Elastic constants and Cauchy pressure in the embedded-atom model

Premises and conventions

Identical atoms, labelled m and n, have the energy

E_tot = Σ_m [ ½ Σ_(n≠m) φ(r_mn) + F(ρ_m) ],  ρ_m = Σ_(n≠m) f(r_mn).  (1)

The pair potential φ and the density function f ≥ 0 are twice continuously differentiable and vanish beyond a finite range. The embedding function F is continuous, has F(0) = 0, and is twice continuously differentiable for ρ > 0. The atoms are at rest, without thermal or zero-point motion, on a Bravais lattice with volume Ω per atom.

An unlabelled Σ runs over the nonzero lattice vectors, which have components r_i and length r. Repeated Cartesian indices are summed, and a prime on a function denotes its derivative. The density at a site is ρ₀ = Σ f(r) > 0, and F′₀ and F″₀ are the derivatives of F at ρ₀.

A homogeneous deformation multiplies every lattice vector by a matrix J. Its Lagrangian strain is η = (JᵀJ − 1)/2. The stress σ, positive in tension, and the elastic constants C are defined by the energy per atom to second order:

E(η) = E₀ + Ω σ_ij η_ij + ½ Ω C_ijkl η_ij η_kl.  (2)

Both tensors are symmetric within each index pair, and C is symmetric under exchange of the pairs. In a cubic crystal the axes lie along the cube edges, and C₁₁ = C_1111, C₁₂ = C_1122, C₄₄ = C_2323. The Cauchy pressure is P_C = C₁₂ − C₄₄.

Result

Define the effective pair potential ψ and the tensor V by

ψ(r) = φ(r) + 2F′₀ f(r),  V_ij = Σ f′(r) r_i r_j/r.  (3)

Then

Ω σ_ij = ½ Σ ψ′(r) r_i r_j/r,  (4)

Ω C_ijkl = Ω B_ijkl + F″₀ V_ij V_kl,  (5)

Ω B_ijkl = ½ Σ [ψ″(r) − ψ′(r)/r] r_i r_j r_k r_l/r².  (6)

The tensor B has Cauchy symmetry: it is unchanged by every permutation of its four indices. At zero stress the C_ijkl are the coefficients of Hooke's law. For a cubic Bravais lattice,

P_C = C₁₂ − C₄₄ = (1/9) F″₀ [Σ r f′(r)]²/Ω.  (7)

A convex F therefore gives P_C ≥ 0, and P_C > 0 if F″₀ > 0 and Σ r f′ ≠ 0. The problems below prove these statements and apply them to a model metal with P_C < 0.

Problem 1. The strained lattice

Show that the atoms of the deformed lattice are free of force, and expand a function g of a neighbour distance to second order in the strain.

Solution. The deformed lattice is again a Bravais lattice. Inversion through any atom maps the crystal onto itself and reverses the force on that atom, so the force is zero. All atoms remain equivalent. With R the deformed length of a lattice vector,

E = ½ Σ φ(R) + F(Σ f(R)).

The definition of η gives R² = r² + 2u, where u = η_ij r_i r_j. Hence dR/du = 1/R, so that dg/du = g′/R and d²g/du² = (g″ − g′/R)/R². To second order,

g(R) = g(r) + g′(r) u/r + ½ [g″(r) − g′(r)/r] u²/r².  (8)

Problem 2. Stress and elastic constants

Prove (4) to (6), and find the part of C that breaks Cauchy symmetry.

Solution. The strain changes the density by δρ = Σ [f(R) − f(r)], and the embedding energy by F′₀ δρ + ½ F″₀ δρ² to second order. The term F′₀ δρ is a sum over neighbours. It combines with the pair energy into a sum over ψ:

E − E₀ = ½ Σ [ψ(R) − ψ(r)] + ½ F″₀ δρ².

By (8), δρ = V_ij η_ij to first order, which fixes δρ² to second order. Applying (8) to ψ gives

E − E₀ = ½ Σ ψ′ u/r + ¼ Σ (ψ″ − ψ′/r) u²/r² + ½ F″₀ (V_ij η_ij)².

Insert u = η_ij r_i r_j and compare with (2). The linear term gives (4), and the quadratic terms give (5) and (6). The product r_i r_j r_k r_l is symmetric in all four indices, so B cancels from the difference

C_ijkl − C_ikjl = F″₀ (V_ij V_kl − V_ik V_jl)/Ω.  (9)

For F″₀ = 0, which includes the pure pair potential, the Cauchy relations C_ijkl = C_ikjl follow.

Problem 3. Equivalent forms of the potential

Show that each term of (5) is unchanged by the following two transformations, which preserve (1):

(a) F → F + κρ together with φ → φ − 2κf, for a constant κ;

(b) f → tf together with F(ρ) → F(ρ/t), for a constant t > 0.

Solution. Under (a), F′₀ gains κ, which cancels the change of φ in ψ, while F″₀ and V stay as they are. Under (b), F′₀ is divided by t, so F′₀ f and ψ are unchanged. The tensor V is multiplied by t and F″₀ is divided by t², so F″₀ V_ij V_kl is unchanged too. Neither transformation alters the sign of F″₀. The choice κ = −F′₀ gives an equivalent potential with F′₀ = 0 and φ = ψ.

Problem 4. Cubic crystals

Prove (7). Find how P_C enters the bulk modulus K = (C₁₁ + 2C₁₂)/3 and the shear moduli C_s = (C₁₁ − C₁₂)/2 and C₄₄.

Solution. The reflections in the cube planes make the off-diagonal elements of V vanish, and the permutations of the axes make its diagonal elements equal. Its trace is Σ r f′, so

V_ij = v δ_ij,  v = (1/3) Σ r f′(r).

Write B₁₁ = B_1111 and B₁₂ = B_1122. Cauchy symmetry and cubic symmetry give B_2323 = B_2233 = B₁₂. Equation (5) becomes

C₁₁ = B₁₁ + F″₀ v²/Ω,  C₁₂ = B₁₂ + F″₀ v²/Ω,  C₄₄ = B₁₂.  (10)

Subtraction gives P_C = F″₀ v²/Ω, which is (7). Further,

K = (B₁₁ + 2B₁₂)/3 + P_C,  C_s = (B₁₁ − B₁₂)/2.

The embedding curvature thus adds P_C to the bulk modulus and is absent from both shear moduli, because a traceless strain leaves the density unchanged to first order.

At zero stress, with θ the trace of η, equation (2) reads

(E − E₀)/Ω = ½ Kθ² + C_s [(η₁₁ − θ/3)² + (η₂₂ − θ/3)² + (η₃₃ − θ/3)²] + 2C₄₄ (η₁₂² + η₂₃² + η₁₃²).

The crystal is therefore stable against small homogeneous strains if K, C_s and C₄₄ are positive.

Problem 5. The role of zero stress

A cubic crystal is under a pressure p, so that σ_ij = −p δ_ij. Find the coefficients c₁₂ and c₄₄ that relate a change of the true stress to a small additional strain.

Solution. In finite-strain elasticity the true stress is τ = J S Jᵀ/det J, where S_ij = (1/Ω) ∂E/∂η_ij. By (2), S_ij = σ_ij + C_ijkl η_kl to first order. Take J = 1 + ε with ε small and symmetric. To first order η = ε and det J = 1 + ε_kk, so

τ_ij = −p δ_ij + C_ijkl ε_kl + p ε_kk δ_ij − 2p ε_ij.

The response of τ₂₂ to ε₁₁ is c₁₂ = C₁₂ + p, and that of τ₂₃ to 2ε₂₃ is c₄₄ = C₄₄ − p. Hence

c₁₂ − c₄₄ = P_C + 2p.

At p = 0 the stress reduces to Hooke's law, τ_ij = C_ijkl ε_kl, and c₁₂ − c₄₄ is the curvature term (7).

Problem 6. Curvature and the vacancy

Let E_c = −E₀ be the cohesive energy and E_v the formation energy of an unrelaxed vacancy. Show that E_v ≤ E_c if F is convex on the interval from 0 to ρ₀, and that E_v ≥ E_c if F is concave there.

Solution. Take a periodic cell of N atoms, wider than twice the range of the potential. Removing one atom removes the pair energy Σ φ and the embedding energy F(ρ₀), and lowers the density at each neighbour by f(r). By definition, E_v is the energy of the remaining atoms minus (N − 1)E₀. Since E₀ = ½ Σ φ + F(ρ₀),

E_v = −½ Σ φ + Σ [F(ρ₀ − f(r)) − F(ρ₀)],

E_v − E_c = F(ρ₀) + Σ [F(ρ₀ − f(r)) − F(ρ₀)].  (11)

The weights w = f(r)/ρ₀ lie between 0 and 1 and sum to 1. Convexity and F(0) = 0 give F((1 − w)ρ₀) ≤ (1 − w)F(ρ₀). The sum in (11) is then at most −F(ρ₀), so E_v ≤ E_c. For concave F each inequality is reversed.

Problem 7. A square-root model on the fcc lattice

A face-centred cubic (fcc) crystal has cube edge a, nearest-neighbour distance d = a/√2 and Ω = a³/4. Near r = d let

φ = A exp[−s(r/d − 1)],  f = exp[−2q(r/d − 1)],

with both functions cut off smoothly before the second shell. Let F = −W √(ρ/12), with W > 0 and s > 2q > 0. Find the elastic constants at zero stress.

Solution. The 12 neighbours are (d/√2)(±1, ±1, 0) and their permutations. For them Σ r_i r_j = 4d² δ_ij, Σ r₁⁴ = 2d⁴ and Σ r₁²r₂² = d⁴. By (4), zero stress means ψ′(d) = 0. Equations (6) and (10) then give

C₄₄ = ½ d²ψ″(d)/Ω,  C₁₂ = C₄₄ + P_C,  C₁₁ = 2C₄₄ + P_C.  (12)

Here ρ₀ = 12, F′₀ = −W/24, ρ₀²F″₀ = W/4 and v = −2qρ₀/3. The condition dψ′(d) = −sA + qW/6 = 0 fixes A = (q/s) W/6, so that

E_c = W − ½ Σ φ = W(1 − q/s),

d²ψ″(d) = s²A − q²W/3 = qW(s − 2q)/6.

It follows that

C₄₄ = (1/12) qW(s − 2q)/Ω,  P_C = (1/9) q²W/Ω,  K = 4C₄₄/3 + P_C = (1/9) sqE_c/Ω.  (13)

The Cauchy pressure is positive for every allowed choice of parameters. From (11),

E_v = E_c − W + 12 [1 − √(11/12)] W.

Problem 8. A metal with negative Cauchy pressure

A potential of the form (1) is to be fitted for a metal such as iridium. The target here is a model fcc crystal at zero stress, with assumed values that are not measured data: a = 0.38 nm, C₁₁ = 600 GPa, C₁₂ = 240 GPa, C₄₄ = 270 GPa, E_c = 7 eV and an unrelaxed E_v = 2 eV.

(a) Is the target stable, and how closely can a convex F reproduce it?

(b) Fit the square-root model to a, E_c and K, with an assumed q = 2.5.

(c) Construct a potential that reproduces all three elastic constants.

(d) What do the targets together require of F?

Solution. (a) The moduli K = 360 GPa, C_s = 180 GPa and C₄₄ are positive, so the target is stable against small homogeneous strains. Its Cauchy pressure is P_C = −30 GPa. By (7), no convex F reproduces it, whatever φ, f and their range may be.

Let a fit with convex F miss C₁₂ and C₄₄ by Δ₁₂ and Δ₄₄. Its own Cauchy pressure is not negative, so Δ₁₂ − Δ₄₄ ≥ 30 GPa. At least one of the two constants is then wrong by 15 GPa or more. If C₁₂ is matched, C₄₄ is too low by at least 11 %.

(b) The atomic volume is Ω = 13.7 Å³. Problem 7 gives s = (9/q) ΩK/E_c = 15.9, which exceeds 2q, and W = E_c/(1 − q/s) = 8.31 eV. Equations (12) and (13) then yield:

C₁₁ = 506 GPa, against the target 600 GPa;

C₁₂ = 287 GPa, against the target 240 GPa;

C₄₄ = 219 GPa, against the target 270 GPa.

The fit has the target bulk modulus, but its Cauchy pressure, 67.4 GPa, has the wrong sign. Its vacancy energy, 2.94 eV, lies below E_c, as Problem 6 requires.

The square-root model keeps C₁₂ above C₄₄ for every allowed q, whereas the target, marked by the horizontal lines, has them in the opposite order. The curves show both constants with s and W refitted at each q to the fixed values a = 0.38 nm, E_c = 7 eV and K = 360 GPa. The gap between them is the Cauchy pressure, which shrinks as q is lowered from the assumed 2.5 but never changes sign.

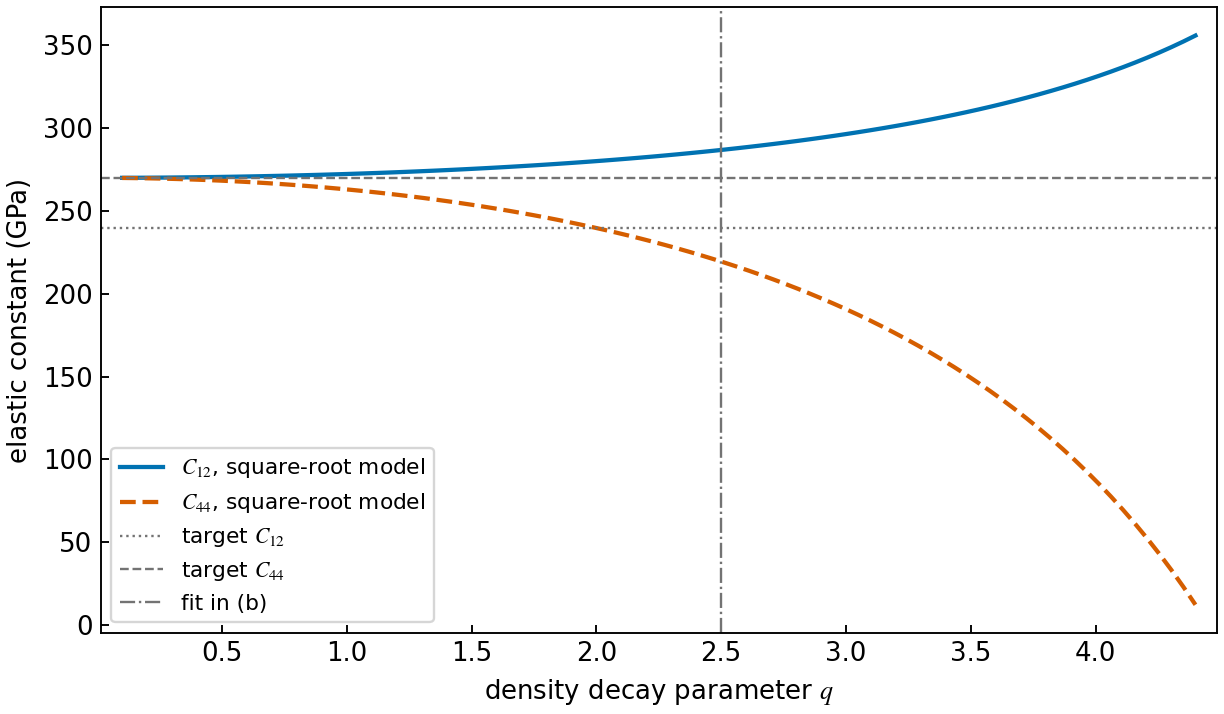

(c) Keep f from Problem 7, so that v = −2qρ₀/3, and choose F′₀ = 0, so that φ = ψ. Equation (7) demands

ρ₀²F″₀ = (9/4) ΩP_C/q² = −0.925 eV.

Let ψ reach the second shell, which has six vectors of length a along the axes, and vanish before the third. Set ψ′(d) = ψ′(a) = 0, which makes the stress (4) zero. By (6), the second shell adds a²ψ″(a)/Ω to B₁₁ and nothing to B₁₂. Equation (10) then gives the three target constants for

ψ″(d) = (2/d²) ΩC₄₄ = 6.40 eV/Å²,

ψ″(a) = Ω(C₁₁ − C₁₂ − C₄₄)/a² = 0.534 eV/Å².

The form (1) can thus reproduce the elastic constants once F″₀ is allowed to be negative.

(d) The negative Cauchy pressure requires F″₀ < 0. If F were concave on the whole interval from 0 to ρ₀, Problem 6 would give E_v ≥ E_c, contrary to the target. Hence F″ is positive somewhere below ρ₀ and changes sign between that density and ρ₀. Neither a convex nor a concave embedding function fits all the data of this model metal.

The numbers belong to the model. The conclusion of (a) holds for any metal that has a cubic Bravais lattice and static, zero-stress constants with C₁₂ < C₄₄: no potential of the form (1) with convex F reproduces those constants.